# The Berezin Gaussian integral and the Hückel determinant of ethylene

## Problem

Model the π system of ethylene by two orthonormal orbitals, one on each carbon atom, with the Hückel matrix

$$H=\begin{pmatrix}\alpha&\beta\\ \beta&\alpha\end{pmatrix}.$$

Take the assumed values $\alpha$ = −6.0 eV and $\beta$ = −2.5 eV; all numerical results below belong to this model. For a real energy $E$ and the scale $\varepsilon$ = 1 eV, define the dimensionless secular matrix

$$A(E)=\frac{E\,\mathbb 1-H}{\varepsilon}=\frac1\varepsilon\begin{pmatrix}E-\alpha&-\beta\\-\beta&E-\alpha\end{pmatrix}.$$

For $N$ pairs of Grassmann variables, with $N=2$ for ethylene, consider

$$Z_F[\xi^*,\xi]=\int D\eta\;e^{-\eta^*A\eta+\xi^*\eta+\eta^*\xi},\qquad D\eta=\prod_{i=1}^N d\eta_i^*\,d\eta_i ,$$

where $\eta^*A\eta=\sum_{ij}\eta_i^*A_{ij}\eta_j$, $\xi^*\eta=\sum_i\xi_i^*\eta_i$ and $\eta^*\xi=\sum_i\eta_i^*\xi_i$. Write $Z_F$ for its value without the sources $\xi^*,\xi$.

1. Evaluate $Z_F$ for ethylene and find the energies at which it vanishes.
2. Find the Jacobian of a linear substitution and obtain $Z_F$ for any $N$.
3. Include the sources and extract the Green matrix $G(E)=(E\,\mathbb 1-H)^{-1}$.
4. Compare $Z_F$ with the Gaussian integral over complex variables.

Give numbers at $E_1$ = −2.0 eV and $E_2$ = −5.0 eV.

## Conventions

The symbols $\eta_i,\eta_i^*,\xi_i,\xi_i^*$ are independent, dimensionless generators. Any two anticommute, so each squares to zero and a product of two commutes with every element of the algebra. Berezin integration is the linear operation defined for each variable by

$$\int d\eta\;1=0,\qquad\int d\eta\;\eta=1 .$$

Differentials anticommute with one another and with the generators, and the rightmost differential acts first. Hence $\int d\eta^*d\eta\;\eta\eta^*=1$, and for $N$ pairs

$$\int D\eta\;\Omega=1,\qquad\Omega=\eta_1\eta_1^*\cdots\eta_N\eta_N^* .$$

A monomial that lacks any of the integration variables integrates to zero. To integrate is therefore to read off the coefficient of $\Omega$.

## Solution

### Step 1. One pair

> **Predict.** For a number $a$, is $\int d\eta^*d\eta\,e^{-a\eta^*\eta}$ equal to $a$, $-a$ or $1/a$?

Since $(\eta^*\eta)^2=0$, the exponential series ends after its linear term:

$$e^{-a\eta^*\eta}=1-a\,\eta^*\eta=1+a\,\eta\eta^* .$$

The integral equals $a$. The series is finite, so no condition on the sign of $a$ arises.

### Step 2. Two pairs and the secular determinant

> **Predict.** Put $Q=\eta^*A\eta$ with $N=2$. Which term of $e^{-Q}$ contains $\Omega$, and with which sign does $A_{12}A_{21}$ enter?

Each term of $Q^3$ has six factors drawn from four generators, so $Q^3=0$ and $e^{-Q}=1-Q+\tfrac12Q^2$. The term of degree four is $\tfrac12Q^2$. Dropping its products with a repeated generator leaves

$$\tfrac12Q^2=A_{11}A_{22}\,\eta_1^*\eta_1\eta_2^*\eta_2+A_{12}A_{21}\,\eta_1^*\eta_2\eta_2^*\eta_1 .$$

The first monomial becomes $\Omega$ after two exchanges, one within each pair. In the second, $\eta_1$ must pass three generators to reach the front, which gives $-\Omega$. Thus

$$Z_F=A_{11}A_{22}-A_{12}A_{21}=\det A=\frac{(E-\alpha)^2-\beta^2}{\varepsilon^2}.$$

The condition $Z_F=0$ is the Hückel secular equation. Its roots are the bonding and antibonding levels,

$$E_b=\alpha+\beta=−8.50\ \text{eV},\qquad E_a=\alpha-\beta=−3.50\ \text{eV},$$

with the normalised eigenvectors $c_b=(1,1)^T/\sqrt2$ and $c_a=(1,-1)^T/\sqrt2$.

At $E_1$ the difference $E-\alpha$ is 4 eV. The numerator is then 9.75 eV², and division by $\varepsilon^2$ gives $Z_F$ = 9.75. At $E_2$ the difference is 1 eV, the numerator is −5.25 eV², and $Z_F$ = −5.25. This value is negative because the numerator factorises as $(E-E_b)(E-E_a)$ and $E_2$ lies between the levels.

### Step 3. The Jacobian and general $N$

> **Predict.** For real variables, $x'=Mx$ gives $d^Nx'=|\det M|\,d^Nx$. What replaces this rule for $\eta'=M\eta$, with $M$ invertible and $\eta^*$ unchanged?

In the product $\eta_1'\cdots\eta_N'$, the surviving terms contain each $\eta_j$ once. Putting them in order supplies the sign of the permutation $P$:

$$\eta_1'\cdots\eta_N'=\sum_P\operatorname{sgn}(P)\,M_{1P(1)}\cdots M_{NP(N)}\;\eta_1\cdots\eta_N=\det M\;\eta_1\cdots\eta_N .$$

Interleaving the unchanged $\eta_i^*$ costs the same sign on both sides, so $\Omega'=\det M\;\Omega$. Monomials of lower degree keep their degree and integrate to zero in either set of variables. The primed measure must obey $\int D\eta'\,\Omega'=1$, which requires

$$D\eta'=(\det M)^{-1}D\eta .$$

The Jacobian is inverted, and it carries no absolute value.

> **Predict.** Which choice of $M$ separates the Gaussian into independent pairs?

Choose $M=A$. Then $\eta^*A\eta=\sum_i\eta_i^*\eta_i'$ and $D\eta=\det A\;D\eta'$, so Step 1 with $a=1$ gives

$$Z_F=\det A\,\prod_{i=1}^N\int d\eta_i^*\,d\eta_i'\;e^{-\eta_i^*\eta_i'}=\det A .$$

This substitution needs an invertible $A$. Both $Z_F$ and $\det A$ are polynomials in the entries of $A$, so by continuity the equality extends to every complex square matrix.

### Step 4. Sources and the Green matrix

> **Predict.** Which shift removes the terms linear in $\eta$ and $\eta^*$, and what is the sign of the remainder?

For invertible $A$, set $\theta=\eta-A^{-1}\xi$ and $\theta^*=\eta^*-\xi^*A^{-1}$. Multiplying out, with starred factors kept on the left, gives

$$-\theta^*A\theta=-\eta^*A\eta+\xi^*\eta+\eta^*\xi-\xi^*A^{-1}\xi .$$

The original exponent is therefore $-\theta^*A\theta+\xi^*A^{-1}\xi$. These two terms commute, so the exponential factorises. A shift by sources leaves the integral unchanged, because the extra terms it generates have lower degree in the integration variables and cannot contribute to $\Omega$. Step 3 then yields

$$\boxed{\int\prod_{i=1}^N d\eta_i^*\,d\eta_i\;e^{-\eta^*A\eta+\xi^*\eta+\eta^*\xi}=\det A\;e^{\xi^*A^{-1}\xi}}$$

> **Predict.** Does $(A^{-1})_{ij}$ equal the Gaussian average of $\eta_i\eta_j^*$ or of $\eta_j^*\eta_i$?

Compare the terms with one $\xi^*$ and one $\xi$. On the left they come from $(\xi^*\eta)(\eta^*\xi)=\sum_{ij}\xi_i^*\xi_j\,\eta_i\eta_j^*$, and on the right from $\det A\sum_{ij}\xi_i^*(A^{-1})_{ij}\xi_j$. Hence

$$\langle\eta_i\eta_j^*\rangle\equiv\frac1{Z_F}\int D\eta\;\eta_i\eta_j^*\,e^{-Q}=(A^{-1})_{ij}=\varepsilon\,G_{ij}.$$

The opposite order gives the opposite sign. For ethylene, inverting $A$ gives

$$G_{11}=G_{22}=\frac{E-\alpha}{(E-\alpha)^2-\beta^2},\qquad G_{12}=G_{21}=\frac{\beta}{(E-\alpha)^2-\beta^2}.$$

The scale $\varepsilon$ has cancelled, and $G$ has the unit of inverse energy. At $E_1$, $G_{11}$ = 0.410 eV⁻¹ and $G_{12}$ = −0.256 eV⁻¹.

To check the sign without sources, note that $\eta_1\eta_2^*$ is completed to degree four by the term $-A_{12}\eta_1^*\eta_2$ of $e^{-Q}$. Since $\eta_1\eta_2^*\eta_1^*\eta_2=\Omega$, the integral is $-A_{12}=\beta/\varepsilon$. Division by $\varepsilon Z_F$ reproduces $G_{12}$.

### Step 5. Complex variables

For commuting complex variables, with $d^2z=d(\operatorname{Re}z)\,d(\operatorname{Im}z)$, define

$$Z_B=\int\prod_{i=1}^2\frac{d^2z_i}{\pi}\;e^{-z^\dagger Az}.$$

> **Predict.** Does $Z_B$ exist at both $E_1$ and $E_2$?

The substitution $z=w_bc_b+w_ac_a$ is unitary and preserves the measure. It turns $z^\dagger Az$ into $\lambda_b|w_b|^2+\lambda_a|w_a|^2$, with $\lambda_{b,a}=(E-E_{b,a})/\varepsilon$. In polar coordinates each mode contributes

$$\int\frac{d^2w}{\pi}\,e^{-\lambda|w|^2}=\int_0^\infty2r\,e^{-\lambda r^2}dr=\frac1\lambda\qquad(\lambda>0),$$

and the integral diverges for $\lambda\le0$. Both eigenvalues are positive when $E>E_a$, and then

$$Z_B=\frac1{\lambda_b\lambda_a}=\frac1{\det A},\qquad Z_FZ_B=1 .$$

The reciprocal values follow from the opposite Jacobians. Rescaling the variables of one mode by $\sqrt\lambda$ gives $d^2w=\lambda^{-1}d^2w'$ for a complex variable, but $d\eta^*d\eta=\lambda\,d\eta'^*d\eta'$ for a Grassmann pair.

### Results

| Quantity | At $E_1$ = −2.0 eV | At $E_2$ = −5.0 eV |
|---|---|---|
| $\lambda_b$ | 6.50 | 3.50 |
| $\lambda_a$ | 1.50 | −1.50 |
| $Z_F=\det A$ | 9.75 | −5.25 |
| $G_{11}$ in eV⁻¹ | 0.410 | −0.190 |
| $G_{12}$ in eV⁻¹ | −0.256 | 0.476 |
| $Z_B$ | 0.103 | diverges |

At $E_1$, above both levels, $A$ is positive definite and the two integrals are reciprocal. At $E_2$ the negative eigenvalue $\lambda_a$ makes the complex integral diverge, while the Berezin integral remains finite and equals the secular determinant.

The parabola $Z_F=\lambda_b\lambda_a$ passes smoothly through zero at $E_b$ and $E_a$, where one of the two eigenvalues of $A$ changes sign; all three are plotted against $E$ for $\alpha$ = −6.0 eV, $\beta$ = −2.5 eV and $\varepsilon$ = 1 eV. The complex integral $Z_B$ exists only to the right of $E_a$ = −3.50 eV, where both straight lines lie above zero. To the left of $E_b$ = −8.50 eV the determinant is positive again, but both eigenvalues are negative and $Z_B$ still diverges.

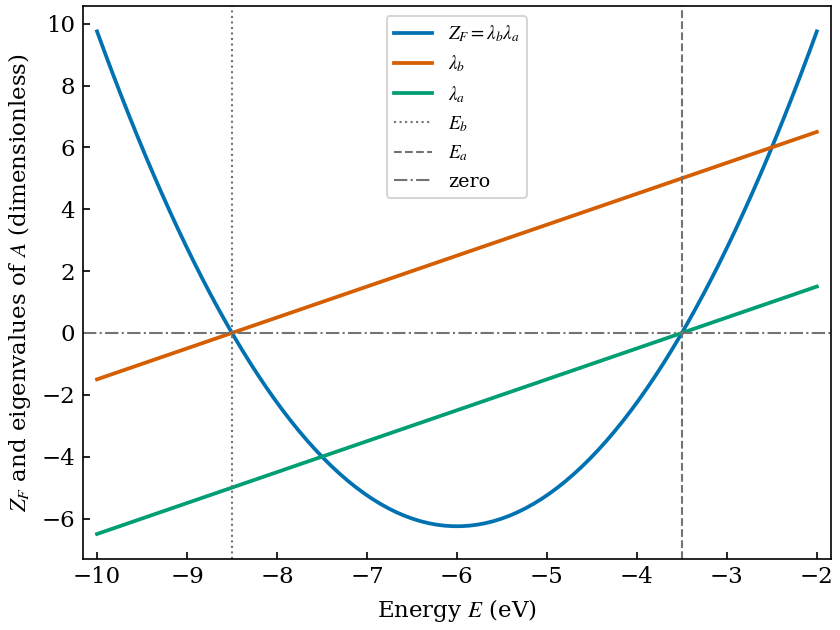

